Step retreat by kink pairs: the assumption of a long step

Statement

A straight step runs along x. Etching removes its outermost atomic row, of depth b, by opening notches, each bounded by a pair of kinks. Pairs nucleate independently at rate J per unit length on whichever row is exposed. Kinks are treated as points. The right-hand kink of a pair (sign +) moves at velocity +c and the left-hand kink (sign −) at −c. Opposite kinks annihilate on meeting. J and c are constant, and removed atoms do not return. In the steady state an infinitely long step retreats at the mean speed

v∞ = b√(2Jc) = bc/ℓ, with ℓ = √(c/(2J)),  (1)

where ℓ is the mean spacing of kinks, both signs counted.

The assumption examined here is the infinite length. Let the step occupy 0 < x < L, with ends that absorb every arriving kink and emit none. With the other premises unchanged, the steady speed for any L is

v = v∞ f(u), f(u) = I₂(2u)/I₁(2u), u = L/ℓ,  (2)

where I₁ and I₂ are modified Bessel functions of the first kind. For L ≫ ℓ,

v/v∞ = 1 − 3ℓ/(4L) + 3ℓ²/(32L²) + O(ℓ³/L³).  (3)

The first correction is thus a slowing by the fraction 3ℓ/(4L). For the model of a graphite step in oxygen set out below, whose rates are assumed, a step 100 nm long is slower than (1) by 12.7 %.

Where the assumption enters

On an infinite step, let each sign of kink have the uniform density ρ. Opposite kinks approach at relative speed 2c. If their positions are independent, they annihilate at rate 2cρ² per unit length. Balancing this loss against nucleation gives

J = 2cρ², so ρ = 1/(2ℓ).

Kinks pass a fixed point at rate 2ρc, and each passage moves the step back by b. Hence v∞ = 2ρcb, which is (1).

The infinite length is used twice. The balance contains no loss of kinks through the ends, and the two densities are taken to be equal everywhere. On a finite step kinks escape, no + kink is present at x = 0, and no − kink is present at x = L. The proof below allows for both effects and does not presume independent positions. From here on ρ stands for the constant √(J/(2c)).

Steady state of a finite step

Let P be the probability density for the step to carry N kinks, with signs σ₁, …, σN at ordered positions x₁ < … < xN. Write P[s; y] for the density of the same configuration with an extra kink, or an adjacent pair, of signs s at position y. Stationarity requires

c Σᵢ σᵢ ∂P/∂xᵢ = −JL P + 2c ∫₀ᴸ P[+−; y] dy + c P[−; 0] + c P[+; L].  (4)

The left side describes the motion of the kinks. The terms on the right are the loss by nucleation anywhere, the gain by annihilation of an extra pair, and the gains by escape of an extra kink through either end. A new pair separates at speed 2c, and no kink enters from outside, so the boundary conditions are

2c P[−+; y] = J P, P[+; 0] = P[−; L] = 0.  (5)

If no pair nucleates during a time L/c, which has probability exp(−JL²/c) > 0, the step is cleared of kinks whatever its initial state. The steady state is therefore unique, and it suffices to find one normalised, non-negative solution of (4) and (5).

Introduce auxiliary orthonormal vectors |m⟩, m = 0, 1, 2, …, and shift operators defined by B₊|m⟩ = |m+1⟩, B₋|m+1⟩ = |m⟩ and B₋|0⟩ = 0. With Π = |0⟩⟨0| they obey

B₋B₊ = 1, B₊B₋ = 1 − Π, ⟨0|B₊ = 0.

Put S = B₊ + B₋ and E(x) = exp(ρxS), and let Bᵢ be B₊ or B₋ according to the sign σᵢ. The solution is

P = (ρᴺ/Z) ⟨0| E(x₁) B₁ E(x₂ − x₁) B₂ … BN E(L − xN) |0⟩,  (6)

with Z a normalising constant.

Proof of the solution

No factor in (6) has a negative matrix element, so P ≥ 0. The first condition in (5) follows from B₋B₊ = 1 and J = 2cρ². The other two follow from ⟨0|B₊ = 0 and B₋|0⟩ = 0.

To verify (4), define K = B₊ − B₋. Since the commutator [B₋, B₊] equals Π,

σᵢ[S, Bᵢ] = Π, [Bᵢ, K] = Π, [S, K] = 2Π.

Let ⟨X; y⟩ denote (6) with an operator X inserted at position y, and let Qᵢ denote (6) with Bᵢ replaced by Π. Equation (4) then has three parts.

(a) Differentiating with respect to xᵢ replaces Bᵢ by ρ[S, Bᵢ]. The left side is therefore cρ Σᵢ Qᵢ.

(b) An extra +− pair inserts ρ²(1 − Π). Its first part cancels −JL P, so the first two terms on the right sum to −J ∫₀ᴸ ⟨Π; y⟩ dy.

(c) The two escape terms equal cρ(⟨K; L⟩ − ⟨K; 0⟩). As y increases, ⟨K; y⟩ changes at the rate 2ρ⟨Π; y⟩ between kinks and jumps by Qᵢ across kink i. The escape terms therefore equal 2cρ² ∫₀ᴸ ⟨Π; y⟩ dy + cρ Σᵢ Qᵢ.

Because J = 2cρ², the integrals in (b) and (c) cancel, and what remains equals (a). This proves (6).

The speed and its expansion

Summing (6) over signs turns each Bᵢ into S. The operators then commute, and integration over ordered positions gives Lᴺ/N!. The sum over N supplies a second factor exp(ρLS). Since 2ρL = u,

Z(u) = ⟨0|exp(uS)|0⟩.

The element ⟨0|S²ᵏ|0⟩ counts walks of 2k unit steps that start and end at 0 and never go below it. Their number is the Catalan number (2k)!/[k!(k+1)!], and odd powers contribute nothing. Thus

Z(u) = Σₖ u²ᵏ/[k!(k+1)!] = I₁(2u)/u, Z′(u) = 2I₂(2u)/u.  (7)

Fixing one kink of either sign at x and summing over all the others inserts ρS into the matrix element for Z. The total kink density is therefore ρZ′/Z = f(u)/ℓ, independent of x. Multiplication by bc gives (2).

The series (7) satisfies uZ″ + 3Z′ = 4uZ, so f = Z′/(2Z) obeys

df/du = 2 − 2f² − 3f/u.

At large u the two Bessel functions share the same leading form, so f → 1 and (1) is recovered. Insert f = 1 − α/u + β/u² + …. The terms in 1/u give 4α = 3, and those in 1/u² give 4β = 2α − 2α². Hence α = 3/4 and β = 3/32, which proves (3).

For a short step, (7) gives f = (u/2)(1 − u²/6 + …), that is,

v = bJL [1 − JL²/(3c) + …].

A direct count confirms this. To lowest order each nucleation removes one row. While a notch opened at x spreads to the ends, the expected number of further nucleations on the same row is J[x² + (L − x)²]/(2c). These remove no additional row, and their mean over x is JL²/(3c).

Each removed row sends one kink out through each end. The fraction of all kinks that escape instead of annihilating is therefore

p = v/(bJL) = 2f/u.

Size of the correction for graphite in oxygen

Take a monolayer zigzag step that crosses a graphite strip of width L. The sides of the strip are assumed to be inert and to absorb kinks. The lattice constant is a = 2.461 Å (compiled value at 300 K, listed by Wikipedia). A zigzag row of the honeycomb lattice consists of two-atom cells of length a, and its depth is b = √3a/2 = 2.131 Å.

A steady oxygen exposure is represented by two assumed rates. A cell at a kink is removed at k₁ = 100 s⁻¹, and a cell in an intact row at k₀ = 0.01 s⁻¹. They set the constants of the point-kink model through c = ak₁ and J = k₀/a. The following results belong to this model and are not measured properties of graphite.

The kink speed is c = 24.6 nm/s. The kink spacing is ℓ = a√(k₁/(2k₀)) = 17.4 nm, or 70.7 cells, and the long-step speed is v∞ = 0.301 nm/s. Equations (2) and (3) give:

L (nm) | L/ℓ | v (nm/s) | slowing 1 − f (%) | first correction 3ℓ/(4L) (%) | escaping fraction p (%)
20 | 1.15 | 0.144 | 52.1 | 65.3 | 83.4
50 | 2.87 | 0.227 | 24.7 | 26.1 | 52.4
100 | 5.75 | 0.263 | 12.7 | 13.1 | 30.4
200 | 11.5 | 0.282 | 6.45 | 6.53 | 16.3
500 | 28.7 | 0.294 | 2.60 | 2.61 | 6.78

The first correction overstates the slowing in every row. At L = 100 nm the excess is 0.31 percentage points, of which the second-order term of (3) accounts for 0.28.

In terms of the assumed rates, the first correction is (3a/(4L))√(k₁/(2k₀)). It is unchanged when both rates are scaled together, and it doubles when nucleation becomes four times rarer at fixed k₁. To first order, keeping the slowing below 1 % requires L > 75 ℓ, which in this model is a step longer than 1300 nm.

Compared with the exact slowing 1 − f, the first correction 3ℓ/(4L) is too large at every length in the plot, drawn for k₁ = 100 s⁻¹ and k₀ = 0.01 s⁻¹. For L well above ℓ = 17.4 nm the two curves merge and fall as 1/L, so they reach the tolerance of 1 % at practically the same length. Near and below ℓ they separate: the exact slowing levels off as v tends to zero, while the first correction grows without bound.

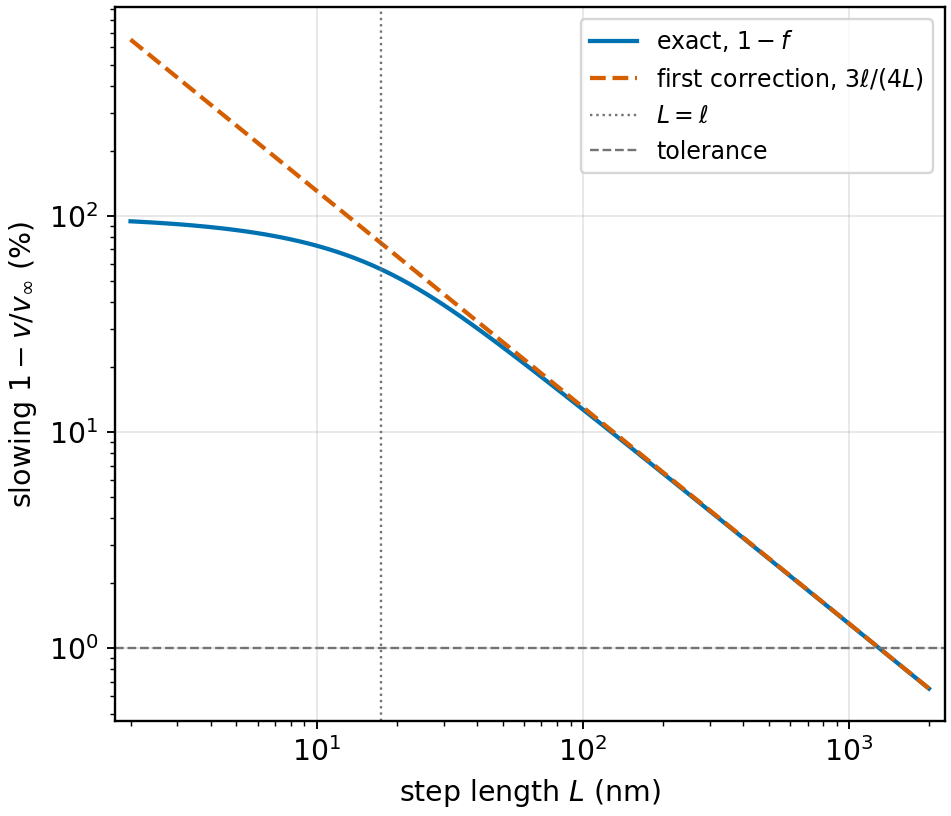

